# Which levels let the solvent return?

An electronic level on an ion hybridises with a metal, giving it half-width $\Delta$. The model has one spinless orbital, a wide band, cold electrons and a slow classical solvent. The solvent coordinate $q$ is in equilibrium when it equals the level's occupation $n$; $\lambda$ is the reorganisation energy.

The curves show the half-filled level at $q=n=0.5$. Now push the solvent to $q=0.6$ and hold it there while the electrons adjust. **For which curves will the solvent return to 0.5 when released, and for which will it move further away?**

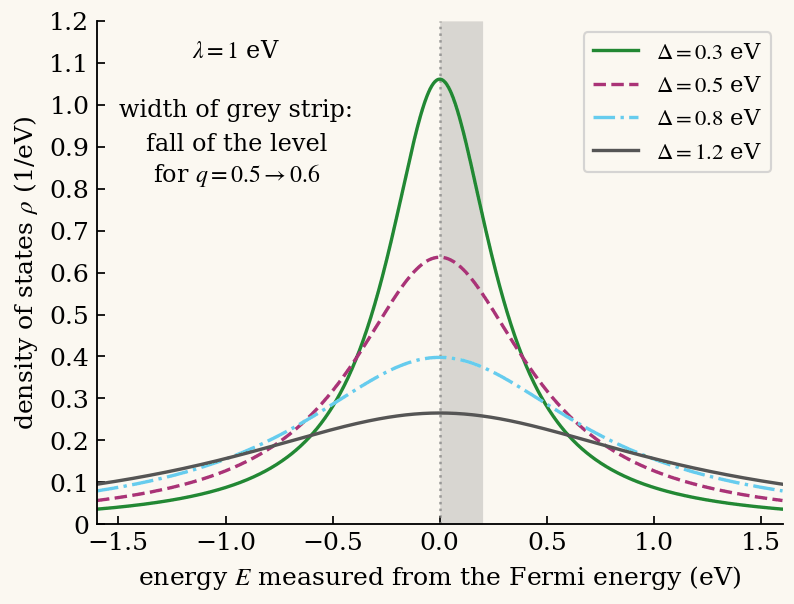

**Reasoning.** The level falls by the width of the grey strip, so the area under a curve inside the strip is the occupation gained. To match the push, this area must be 0.1. The strip is 0.2 eV wide, so the mean height needed is $0.1/0.2=0.5\ \mathrm{eV^{-1}}$.

Across the whole strip, the green and magenta curves stay above that height: $n$ overtakes $q$, and the solvent is drawn onward. The light blue and dark grey curves stay below it, and the solvent returns.

**Estimate the border.** For a vanishingly small push, only the peak height counts. A Lorentzian's peak height times $\Delta$ is constant, so the critical half-width is

$$\Delta_c=\frac{\rho_{\text{magenta}}(0)\times0.5\ \mathrm{eV}}{0.5\ \mathrm{eV^{-1}}}.$$

Read the magenta peak: its number is $\Delta_c$ in eV.